# Curvature coefficient of ion erosion at normal incidence

## 1. Model and conventions

**Geometry.** The $z$ axis points out of the solid, which fills $z<h(\mathbf r,t)$ with $\mathbf r=(x,y)$. The height $h$ is single-valued and smooth. Ions travel along $-z$. The uniform flux $J$ counts ions per time and per area of the horizontal plane, so the area element $d^2r$ receives $J\,d^2r$ ions per time whatever the local slope.

**Energy deposition.** An ion entering at $(\mathbf r',h(\mathbf r'))$ deposits its energy $\varepsilon$ around a centre at depth $a$ below the entry point. At height $\zeta$ above this centre and horizontal offset $\mathbf u$ from it, the energy density is

$$F(\mathbf u,\zeta)=\frac{\varepsilon}{(2\pi)^{3/2}\alpha\beta^2}\exp\!\left(-\frac{\zeta^2}{2\alpha^2}-\frac{u^2}{2\beta^2}\right).\tag{1}$$

Here $\alpha$ is the standard deviation along the beam and $\beta$ the standard deviation along each horizontal axis. The form (1) is used whatever the shape of the surface.

**Erosion law.** Each ion makes a surface element recede along its normal by $\Lambda F$, where $F$ is taken at that element and $\Lambda$ is a constant of the target. There is no redeposition and no transport along the surface.

**Flat surface.** Every surface point lies at $\zeta=a$. With $n$ the number of atoms per volume, the yield in atoms per ion is

$$Y(0)=n\Lambda\int F(\mathbf u,a)\,d^2u=\frac{n\Lambda\varepsilon}{\sqrt{2\pi}\,\alpha}\,e^{-a^2/2\alpha^2}.\tag{2}$$

The flat surface recedes at $v_0=JY(0)/n$.

**Order of approximation.** Terms of second order in the height variations are dropped. So are linear terms with four or more derivatives of $h$. A normal recession rate $v_n$ changes the height at the rate $h_t=-v_n\sqrt{1+|\nabla h|^2}$. The root differs from 1 at second order in $h$, so it is set to 1 in both derivations.

**Claim.**

$$\boxed{\,h_t=-v_0-S\,\nabla^2h,\qquad S=v_0\,\frac{a\beta^2}{2\alpha^2}\,}\tag{3}$$

## 2. Derivation A: energy arriving at a fixed surface point

*Method: fix the point that erodes and sum over all ions that heat it.*

**Step 1. Vertical distance.** Fix the surface point above $\mathbf r$. An ion entering above $\mathbf r+\mathbf u$ has its deposition centre at height $h(\mathbf r+\mathbf u)-a$. The fixed point lies above this centre by

$$\zeta=h(\mathbf r)-h(\mathbf r+\mathbf u)+a=a-\Delta,\qquad \Delta=h(\mathbf r+\mathbf u)-h(\mathbf r).$$

An ion that enters on higher ground, $\Delta>0$, has its centre closer in height to the fixed point as long as $\Delta<2a$.

**Step 2. Sum over ions.** To first order in $h$,

$$-h_t(\mathbf r)=J\Lambda\int F(\mathbf u,a-\Delta)\,d^2u .$$

Equation (2) absorbs the constants. Let $\langle\cdot\rangle$ denote the average over $\mathbf u$ with the normalised weight $e^{-u^2/2\beta^2}/(2\pi\beta^2)$. Then

$$-h_t=v_0\left\langle \exp\!\left(\frac{2a\Delta-\Delta^2}{2\alpha^2}\right)\right\rangle .\tag{4}$$

**Step 3. Linearise in $\Delta$.**

$$-h_t=v_0\left(1+\frac{a}{\alpha^2}\langle\Delta\rangle\right).\tag{5}$$

**Step 4. Average the height difference.** A Taylor expansion about $\mathbf r$ gives

$$\Delta=u_i\,\partial_ih+\tfrac12u_iu_j\,\partial_i\partial_jh+\dots$$

with summation over repeated indices. The weight is even in $\mathbf u$, so the terms with one and three derivatives average to zero. With $\langle u_iu_j\rangle=\beta^2\delta_{ij}$,

$$\langle\Delta\rangle=\tfrac12\beta^2\,\nabla^2h .$$

**Step 5. Insert.**

$$-h_t=v_0\left(1+\frac{a\beta^2}{2\alpha^2}\nabla^2h\right),$$

which is (3). In a hollow, $\nabla^2h>0$, the surrounding ground is higher on average. The ions entering there bring more energy to the bottom than they would on a flat surface, and the hollow deepens.

## 3. Derivation B: moments of the crater of one ion

*Method: fix the ion, find the volume it removes and where that volume lies, then balance volume.*

**Step 1. Crater on a curved surface.** An ion enters above $\mathbf r'$. The surface above $\mathbf r'+\mathbf u$ lies above the deposition centre by

$$\zeta=a+h(\mathbf r'+\mathbf u)-h(\mathbf r').$$

The height difference now carries a plus sign, because the roles of entry point and eroded point are exchanged. To first order in $h$ the removed depth is

$$w(\mathbf r',\mathbf u)=\frac{Y(0)}{n}\,\frac{e^{-u^2/2\beta^2}}{2\pi\beta^2}\left[1-\frac{a}{\alpha^2}\bigl(h(\mathbf r'+\mathbf u)-h(\mathbf r')\bigr)\right].\tag{6}$$

**Step 2. Volume balance.** Let $\varphi(\mathbf r)$ be a smooth test function that vanishes outside a bounded region. Summing the craters gives

$$-\int h_t\,\varphi\,d^2r=J\int d^2r'\int d^2u\;w(\mathbf r',\mathbf u)\,\varphi(\mathbf r'+\mathbf u).$$

Expand $\varphi(\mathbf r'+\mathbf u)$ in $\mathbf u$ and move the derivatives off $\varphi$ by partial integration. The boundary terms vanish. Since $\varphi$ is arbitrary,

$$-h_t=J\left[M-\partial_iM_i+\tfrac12\partial_i\partial_jM_{ij}-\dots\right],\tag{7}$$

with the moments

$$M=\int w\,d^2u,\qquad M_i=\int u_i\,w\,d^2u,\qquad M_{ij}=\int u_iu_j\,w\,d^2u .$$

**Step 3. Volume per ion.** The slope term in (6) is odd in $\mathbf u$ and drops out. The curvature term leaves

$$M=\frac{Y(0)}{n}\left(1-\frac{a\beta^2}{2\alpha^2}\nabla^2h\right).\tag{8}$$

An ion that enters at the bottom of a hollow removes *less* volume than on a flat surface, because the ground around it lies farther above the deposition centre.

**Step 4. Displacement of the crater.** In the first moment the slope term survives:

$$M_i=-\frac{Y(0)}{n}\,\frac{a\beta^2}{\alpha^2}\,\partial_ih .\tag{9}$$

The crater is shifted downhill, toward the ground nearer to the deposition centre.

**Step 5. Higher moments.** The flat-surface part of $M_{ij}$ is the constant $Y(0)\beta^2\delta_{ij}/n$, and its derivatives vanish. The linear correction to $M_{ij}$ starts with second derivatives of $h$, so it enters (7) with four derivatives. The third moment starts with the slope and also enters with four. Later moments enter with more than four. All of these are beyond the stated order.

**Step 6. Add the two contributions.**

$$-h_t=v_0\Bigl[1\underbrace{-\frac{a\beta^2}{2\alpha^2}\nabla^2h}_{\text{volume per ion}}\underbrace{+\frac{a\beta^2}{\alpha^2}\nabla^2h}_{\text{downhill shift}}\Bigr]=v_0\left(1+\frac{a\beta^2}{2\alpha^2}\nabla^2h\right).$$

This is (3) again. The downhill shift gathers removal in the hollows with twice the strength of the opposing change in volume per ion, and the difference sets $S$.

## 4. What each route assumes

**Both routes** use the premises of section 1: the Gaussian (1), recession proportional to $F$ at the surface, a uniform parallel beam, and a smooth single-valued height. They are independent as methods of calculation and share one physical model.

**Route A** assumes that

- $h$ can be expanded about the *eroded* point over the lateral range of the Gaussian;
- the exponential in (4) can be linearised in $\Delta$.

It needs the local erosion rate and no volume balance.

**Route B** assumes that

- $h$ can be expanded about the *entry* point over the same range;
- the crater has finite moments and the gradient series (7) can be cut off;
- the flux is uniform. For a flux $J(\mathbf r)$, the factor $J$ stays inside the derivatives of (7).

The balance (7) holds for other crater shapes under these conditions. The Gaussian enters through (6), (8) and (9).

**The quadratic term that both routes drop.** Expand (4) to second order, use $\langle\Delta^2\rangle=\beta^2|\nabla h|^2$ at leading order in gradients, and restore the root $\sqrt{1+|\nabla h|^2}$. The addition to $-h_t$ is

$$\frac{v_0}{2}\,g\,|\nabla h|^2,\qquad g=1+\frac{\beta^2(a^2-\alpha^2)}{\alpha^4}.\tag{10}$$

For a ripple of amplitude $\eta$ and wavenumber $k$, the largest $|\nabla h|^2$ is $k^2\eta^2$ and the largest $|\nabla^2h|$ is $k^2\eta$. The ratio of the peak quadratic term to the peak linear term is therefore

$$q=\frac{|g|\,\eta}{2\ell},\qquad \ell=\frac{S}{v_0}=\frac{a\beta^2}{2\alpha^2}.\tag{11}$$

The peak quadratic term (10) is thus smaller than the peak linear term when $|g|\,\eta<2\ell$.

## 5. Growth of a ripple

Insert $h=-v_0t+\eta(t)\cos kx$ into (3):

$$\dot\eta=Sk^2\eta .$$

Since $S>0$, the ripple grows. After a mean eroded depth $d=v_0t$,

$$\frac{\eta}{\eta_0}=e^{\ell k^2d}.\tag{12}$$

At fixed $d$ this factor depends on the shape of the energy deposition through $\ell$. Flux, yield and atomic density cancel.

**Without the gradient expansion.** Equation (5) holds for any $k$ at first order in $h$. With $\langle\cos k(x+u_x)\rangle=e^{-\beta^2k^2/2}\cos kx$, the growth rate is

$$\sigma(k)=\frac{v_0a}{\alpha^2}\left(1-e^{-\beta^2k^2/2}\right).\tag{13}$$

For small $k$ this becomes $Sk^2$, which recovers the coefficient in (3). For $X=\beta^2k^2/2>0$ the bounds $X-X^2/2<1-e^{-X}<X$ give

$$0<1-\frac{\sigma}{Sk^2}<\frac{\beta^2k^2}{4}.\tag{14}$$

The local law overestimates the growth rate, and the excess $Sk^2-\sigma$ is less than a fraction $\beta^2k^2/4$ of the local rate $Sk^2$. The rate (13) rises monotonically with $k>0$ toward the ceiling $v_0a/\alpha^2$, so this erosion model selects no finite wavelength of fastest growth.

## 6. Worked example

A model semiconductor target is eroded by Xe$^+$ ions of 1000 eV at a flux of 10¹⁵ cm$^{-2}$ s$^{-1}$. The target parameters are assumed:

| Assumed quantity | Value |
|---|---|
| mean depth $a$ | 2.5 nm |
| width along the beam $\alpha$ | 1.5 nm |
| width across the beam $\beta$ | 1.2 nm |
| yield $Y(0)$ | 2 atoms per ion |
| atomic density $n$ | 4 × 10²² cm$^{-3}$ |

All results below belong to this model.

**One impact.** Let the full ion energy be deposited according to (1). At the entry point on a flat surface the energy density is

$$F(0,a)=\frac{\varepsilon\,e^{-a^2/2\alpha^2}}{(2\pi)^{3/2}\alpha\beta^2},$$

which is 7.33 eV nm$^{-3}$. By (6) the surface recedes there by $Y(0)/(2\pi n\beta^2)$, or 0.00553 nm. This is a continuum depth. The quotient of the two gives $\Lambda=$ 7.54 × 10⁻⁴ nm$^4$ eV$^{-1}$.

**Coefficients.**

- Recession rate: $v_0=JY(0)/n=$ 0.500 nm s$^{-1}$.
- Curvature length: $\ell=a\beta^2/2\alpha^2=$ 0.800 nm.
- Curvature coefficient: $S=v_0\ell=$ 0.400 nm$^2$ s$^{-1}$.

**Growth.** A ripple of wavelength 50 nm starts with amplitude 0.01 nm, and a mean depth of 100 nm is removed.

- Duration: $d/v_0=$ 200 s.
- Amplification from (12): a factor of 3.54.
- Final amplitude: 0.0354 nm.
- Ratio (11) at the end: $q=$ 0.047, below one tenth.

**Local law against the full linear rate.**

| Wavelength (nm) | $Sk^2$ (s$^{-1}$) | $\sigma(k)$ from (13) (s$^{-1}$) | $1-\sigma/(Sk^2)$ (%) |
|---|---|---|---|
| 50 | 0.00632 | 0.00628 | 0.566 |
| 20 | 0.0395 | 0.0381 | 3.47 |
| 5 | 0.632 | 0.377 | 40.3 |

The relative difference grows as the wavelength approaches the lateral width $\beta$, in line with (14).

The local rate $Sk^2$ and the full linear rate (13) nearly coincide at small $k$ and separate as $k$ grows, plotted here against wavenumber with $a=$ 2.5 nm, $\alpha=$ 1.5 nm, $\beta=$ 1.2 nm and $v_0=$ 0.500 nm s$^{-1}$ held fixed. The local rate crosses the ceiling $v_0a/\alpha^2=$ 0.556 s$^{-1}$ and keeps rising, whereas $\sigma(k)$ levels off below it.

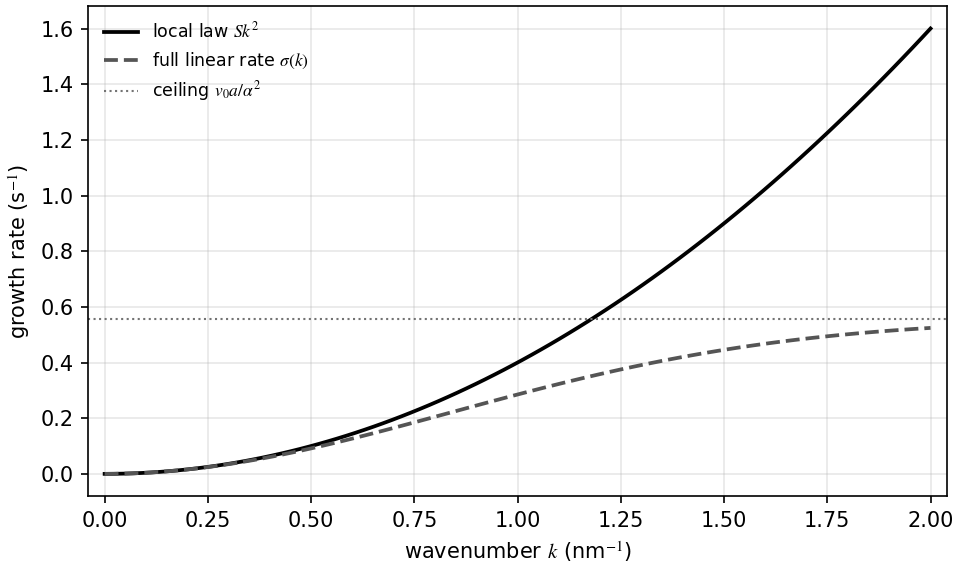

## 7. Two short problems

**Problem 1.** The energy deposition is spherical, $\alpha=\beta$. Find $S$ and the downhill displacement of the crater's centre of volume on a uniform slope.

*Solution.* Equation (3) gives $S=v_0a/2$. On a uniform slope the curvature vanishes, so $M=Y(0)/n$. By (9) the centre of volume lies at $M_i/M=-a\,\partial_ih$. The displacement has magnitude $a|\nabla h|$ and points downhill. At fixed $v_0$ and $a$, the common width drops out of both results.

**Problem 2.** A hollow has the local shape $h=h_0+K(x^2+y^2)/4$ with $K>0$. How much faster than a flat surface does its bottom recede?

*Solution.* Here $\nabla^2h=K$. By (3) the bottom recedes at $v_0(1+\ell K)$, so the excess rate is $v_0\ell K=SK$. In derivation B this excess consists of $+2SK$ from the downhill shift of the surrounding craters and $-SK$ from the smaller volume per ion.